# Voltage acceleration of off-state stress fed by gate-edge tunnelling

**The lines annotated.** An n-channel transistor is held off while its drain is positive with respect to its gate by $V_{DG}=V_D-V_G$. Band-to-band tunnelling where the gate overlaps the drain gives the current

$$I=A\,E_s\,e^{-B/E_s},\qquad E_s=\frac{\varepsilon_{ox}\,(V_{DG}-V_0)}{\varepsilon_s\,t_{ox}},\qquad V_0=\frac{E_g}{q}+V_f ,$$

and its voltage acceleration is

$$\gamma\equiv\frac{d\ln I}{dV_{DG}}=\frac{1+B/E_s}{V_{DG}-V_0}.$$

**Conventions.** Fields are magnitudes, $q>0$, and $E_g$ is an energy. $E_s$ is the semiconductor field at the oxide interface. $V_f$ is the value of $V_{DG}$ at which the drain bands under the gate are flat, so it is minus the gate-to-drain flatband voltage. The overdrive $u=V_{DG}-V_0$ is positive throughout. The current inside the logarithm is divided by a fixed reference current, which drops out of the derivative.

**The model transistor.** The input-output transistor has an oxide of 5 nm. Its other parameters are assumed: relative permittivities 4 for the oxide and 12 for the semiconductor, a gap of 1.1 eV, $V_f=$ 0.1 V, and a band-edge mass of 0.2 electron masses. All results below belong to this model.

## Comments on the field, shared by both routes

**1. On “$\varepsilon_{ox}/(\varepsilon_s t_{ox})$”.** Take a metallic gate, a neutral drain interior, and no charge in the oxide or at its interface. Starting from flat bands, the additional drain-gate voltage is divided between the band bending $\psi$ in the drain and the oxide:

$$V_{DG}=V_f+\psi+E_{ox}t_{ox}.$$

The normal displacement is continuous, so $\varepsilon_{ox}E_{ox}=\varepsilon_sE_s$. Hence

$$E_s=\frac{\varepsilon_{ox}\,(V_{DG}-V_f-\psi)}{\varepsilon_s\,t_{ox}}.$$

This becomes the annotated line once $\psi=E_g/q$.

**2. On “set by the band gap”.** Why should $\psi$ equal $E_g/q$? The negative gate bends the drain bands upward at the surface. An electron in the surface valence band can reach the interior conduction band at the same energy if the surface valence edge has risen at least to the interior conduction edge. That requires $\psi\ge E_g/q$.

The doping varies along the drain edge, and with it $\psi$. Comment 1 shows that $E_s$ falls as $\psi$ rises, at given $V_{DG}$ and common $V_f$. Among the sites that permit tunnelling, the highest surface field therefore belongs to the site with $\psi=E_g/q$. The current law is evaluated there.

**3. On the bending that stays fixed while the field rises.** In a depleted layer of donor density $N$ and width $W$, the field falls linearly from $E_s=qNW/\varepsilon_s$ to zero. Its integral is

$$\psi=\frac{E_sW}{2}=\frac{\varepsilon_sE_s^2}{2qN}.$$

At one fixed doping, $\psi$ would grow with $E_s$. It stays at $E_g/q$ because the selected site moves along the doping gradient to

$$N_*=\frac{\varepsilon_sE_s^2}{2E_g}.$$

At $V_{DG}=$ 4.5 V the model gives $N_*=$ 1.46 × 10¹⁹ cm$^{-3}$. The premise is that the graded drain edge contains this density, and the corresponding one at every other voltage considered.

If $\psi$ were to vary with voltage instead, then $dE_s/dV_{DG}$ would carry the additional factor $1-d\psi/dV_{DG}$, and so would $\gamma$.

## Route A: differentiate the current law

**4. On the logarithm.** This route takes the current law as given. With $A$ and $B$ independent of voltage,

$$\ln I=\ln A+\ln E_s-\frac{B}{E_s}.$$

Differentiation with respect to the field gives

$$\frac{d\ln I}{dE_s}=\frac1{E_s}+\frac{B}{E_s^2}=\frac{1}{E_s}\left(1+\frac{B}{E_s}\right).$$

The second term is positive: the minus sign of the exponent meets the minus sign from differentiating $1/E_s$.

**5. On the missing permittivities.** The field is proportional to $u$, with a constant factor $\varepsilon_{ox}/(\varepsilon_st_{ox})$. Therefore

$$\frac{dE_s}{dV_{DG}}=\frac{\varepsilon_{ox}}{\varepsilon_st_{ox}}=\frac{E_s}{u}.$$

The chain rule multiplies the two derivatives, and the outer $E_s$ cancels:

$$\gamma=\frac{E_s}{u}\cdot\frac1{E_s}\left(1+\frac{B}{E_s}\right)=\frac{1+B/E_s}{V_{DG}-V_0}.$$

The permittivities and the thickness have not disappeared; they remain inside $E_s$. The denominator is $V_{DG}-V_0$ rather than $V_{DG}$, because it is the overdrive that scales the field.

## Route B: stretch the field and follow the electron

This route does not start from the current law. It compares two voltages through the motion of one electron, and takes the limit at the end.

**6. On where a factor $E_s$ comes from.** Consider a filled valence band in one dimension, with lattice period $a$ and one band maximum per Brillouin zone. In a uniform field $E_s$ the crystal momentum changes at the rate $\hbar\,|dk/dt|=qE_s$. Crossing the zone, of width $2\pi/a$, takes the time $h/(qE_sa)$. The electron thus reaches the band edge at the rate

$$\nu=\frac{qE_sa}{h}.$$

If $n$ electrons take part, each with transmission probability $P$ per attempt, the current is $I=qn\nu P$. Let $n$ be independent of voltage. Multiplying the field by $\lambda$ then multiplies the attempt rate by $\lambda$.

**7. On the tunnelling probability.** Let $\varepsilon$ be the electron energy above the local valence edge, and $\kappa(\varepsilon)$ its decay constant in the gap. In the semiclassical approximation with unit prefactor, $P=e^{-\Lambda}$, where

$$\Lambda=2\int_0^{E_g/(qE_s)}\kappa(qE_sx)\,dx=\frac{2}{qE_s}\int_0^{E_g}\kappa(\varepsilon)\,d\varepsilon .$$

The last integral contains the gap and the dispersion, but no field. Multiplying the field by $\lambda$ shortens the path by $\lambda$ and leaves the energies along it unchanged. Hence

$$\Lambda\to\frac{\Lambda}{\lambda},\qquad P\to P^{1/\lambda}.$$

No particular form of $\kappa$ was needed.

**8. On the ratio of two currents.** Raise $V_{DG}$ by $\delta$. By the shared field relation, the stretch is $\lambda=(u+\delta)/u=1+\delta/u$. Comments 6 and 7 give

$$\frac{I(V_{DG}+\delta)}{I(V_{DG})}=\lambda\,P^{1/\lambda-1},$$

and therefore

$$\ln\frac{I(V_{DG}+\delta)}{I(V_{DG})}=\ln\left(1+\frac{\delta}{u}\right)+\Lambda\,\frac{\delta}{u+\delta}.$$

This holds for finite steps with $u+\delta>0$. Dividing by $\delta$ and letting $\delta\to0$ yields

$$\gamma=\frac{1+\Lambda}{u}.$$

Since $\Lambda$ is inversely proportional to $E_s$, the product $\Lambda E_s$ is a constant. Call it $B$. Then $\Lambda=B/E_s$, and the annotated result follows again. Each term now has its own origin: the 1 counts more frequent attempts, and $B/E_s$ counts the shorter path.

**9. On the value of $B$.** A value requires a dispersion. Take the symmetric two-band form with the same mass $m$ at both edges,

$$\kappa(\varepsilon)=\frac{\sqrt{2m}}{\hbar}\sqrt{\frac{\varepsilon(E_g-\varepsilon)}{E_g}} .$$

Setting $\varepsilon=E_gw$ leaves the integral $\int_0^1\sqrt{w(1-w)}\,dw=\pi/8$, so that

$$B=\frac{\pi\sqrt{2m}\,E_g^{3/2}}{4\hbar q}.$$

The model value is 2.08 V/nm.

**10. On the field that is not uniform.** The depleted layer of comment 3 has a curved barrier. With $\psi=E_g/q$ its width is $W=2E_g/(qE_s)$, and the energy along the path is

$$\varepsilon(x)=E_g\left[1-\left(1-\frac{x}{W}\right)^2\right].$$

This is a function of the product $E_sx$, so the path still contracts by $\lambda$ and $\Lambda$ still scales as $1/E_s$. With $s=1-x/W$, the dispersion of comment 9 gives

$$\Lambda=\frac{2W\sqrt{2mE_g}}{\hbar}\int_0^1 s\sqrt{1-s^2}\,ds=\frac{4\sqrt{2m}\,E_g^{3/2}}{3\hbar qE_s}.$$

The curved barrier thus has the coefficient $B_c=16B/(3\pi)$.

The attempt rate keeps its scaling as well. In the variables $X=E_sx$ and $\tau=E_st$, the semiclassical equations for position and crystal momentum contain no $E_s$, so the time of any given cycle scales as $1/E_s$. For fixed $n$, curvature changes the value of $B$ and preserves the form of $\gamma$. At 4.5 V the uniform-field coefficient gives $\gamma=$ 3.16 V$^{-1}$, and the curved one gives 5.16 V$^{-1}$. The numbers below use the uniform-field coefficient.

## What each route assumes

**11. Shared premises.** Both routes use the field relation of comments 1 to 3: a metallic gate, one-dimensional electrostatics at the selected site, no oxide or interface charge, voltage-independent permittivities and $V_f$, band bending held at $E_g/q$, and $V_{DG}>V_0$. The routes are independent in their treatment of the current, and they share this electrostatic input.

**12. Premises of Route A.** It assumes the law $I=AE_se^{-B/E_s}$ with constant $A$ and $B$. It requires no mechanism behind them. A different prefactor passes straight through the logarithm: for $I\propto E_s^{\,p}e^{-B/E_s}$ with constant $p$,

$$\gamma=\frac{p+B/E_s}{V_{DG}-V_0}.$$

The 1 in the annotated result is therefore the power of the field in the prefactor.

**13. Premises of Route B.** It assumes semiclassical motion in a filled band, a semiclassical transmission with unit prefactor, a fixed number of participating electrons, and no additional field-dependent factor from transverse motion. The dispersion in the gap must not depend on the field. The uniform-field derivation can be replaced by the scaled profile of comment 10. In exchange for these premises, the route produces the current law, with $A=q^2na/h$ in the uniform field, instead of taking it as given.

## Comments on using the result

**14. On “acceleration of damage”.** Current and damage are different quantities, and a premise joins them. Let the damage be $D=KIt$, with $K$ independent of voltage and $I$ constant in time. A failure criterion $D_c$ is reached at $t_f=D_c/(KI)$, hence

$$-\frac{d\ln t_f}{dV_{DG}}=\gamma .$$

If the damage per unit of charge also depends on voltage, the right side becomes $\gamma+d\ln K/dV_{DG}$. A voltage-dependent carrier energy can enter in this way. For the same reason, agreement between $\gamma$ and a measured current slope tests the current law, and does not by itself test the damage premise.

**15. On a constant acceleration.** Define $b=B\varepsilon_st_{ox}/\varepsilon_{ox}$, a voltage. Then

$$\gamma=\frac1u+\frac{b}{u^2},\qquad \frac{d\gamma}{dV_{DG}}=-\frac1{u^2}-\frac{2b}{u^3}<0 .$$

The acceleration rises as the voltage is lowered. For the model transistor:

| $V_{DG}$ (V) | $E_s$ (V/nm) | $B/E_s$ | $\gamma$ (V$^{-1}$) |
|---:|---:|---:|---:|
| 4.5 | 0.220 | 9.44 | 3.16 |
| 3.5 | 0.153 | 13.5 | 6.32 |
| 2.5 | 0.0867 | 24.0 | 19.2 |

At the highest of these voltages, the prefactor term supplies 9.58 percent of $\gamma$.

**16. On projecting a lifetime.** Let the subscripts $s$ and $u$ on $V$, $t$ and the overdrive $u$ denote stress and use. Integrating $\gamma$ between the two voltages gives

$$\ln\frac{t_u}{t_s}=\ln\frac{u_s}{u_u}+b\left(\frac1{u_u}-\frac1{u_s}\right).$$

A straight line drawn with the stress slope gives $\gamma_s(V_s-V_u)$ instead. Because $\gamma$ exceeds $\gamma_s$ at every voltage below stress, the straight line underestimates the lifetime at use. From 4.5 V to 2.5 V, the integrated law multiplies the lifetime by 5.12 × 10⁶, and the straight line by 558. Both factors rest on the assumed parameters and on the damage premise of comment 14.

$V_u$ is varied in the plot of the lifetime factor $t_u/t_s$, with the stress voltage held at 4.5 V and the oxide thickness at 5 nm. The integrated law and the straight line share their value and slope at the stress voltage, and the gap between them widens steadily as $V_u$ is lowered.

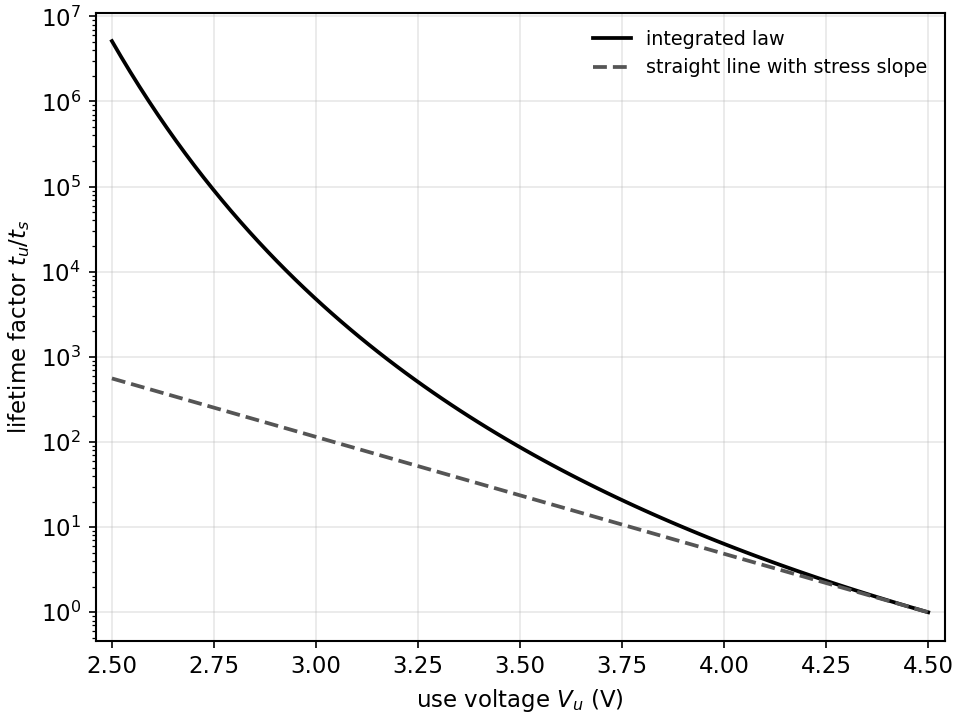

**17. On oxide thickness.** “Thicker oxide, smaller acceleration” is incomplete until the quantity held fixed is named. At fixed $u$, the term $b/u^2$ is proportional to $t_{ox}$, so $\gamma$ rises with thickness. At fixed $E_s$, the overdrive is proportional to $t_{ox}$ while the numerator stays unchanged, so $\gamma$ falls as $1/t_{ox}$.

**18. On a current that changes during stress.** Suppose ageing leaves a positive sheet charge $\sigma$ at the interface. The field points from the drain toward the gate, so Gauss's law gives $\varepsilon_{ox}E_{ox}=\varepsilon_sE_s+\sigma$. Inserting this in the voltage balance shifts the threshold by

$$\Delta V_0=\frac{\sigma t_{ox}}{\varepsilon_{ox}}.$$

The overdrive falls by the same amount, and to first order $\ln I$ falls by $\gamma\,\Delta V_0$. For an assumed density of 10¹¹ elementary charges per cm$^2$, the shift is 0.0226 V. At 4.5 V the full current law then gives a current reduction of 6.95 percent. The constant-current premise of comment 14 therefore requires $\gamma\,|\Delta V_0|\ll1$ over the stress time.

**19. On extracting $B$ from data.** Dividing the current by the overdrive removes the prefactor:

$$\ln\frac{I}{u}=\text{constant}-\frac{b}{u}.$$

With $V_0$ known, a plot against $1/u$ has slope $-b$, and $B=b\,\varepsilon_{ox}/(\varepsilon_st_{ox})$. Plotting $\ln I$ itself against $1/u$ gives the local slope $-(b+u)$, because $d\ln u/d(1/u)=-u$. Reading that slope as $-b$ would overestimate $B$ by the fraction $u/b=E_s/B$, which is 10.6 percent at 4.5 V in the model.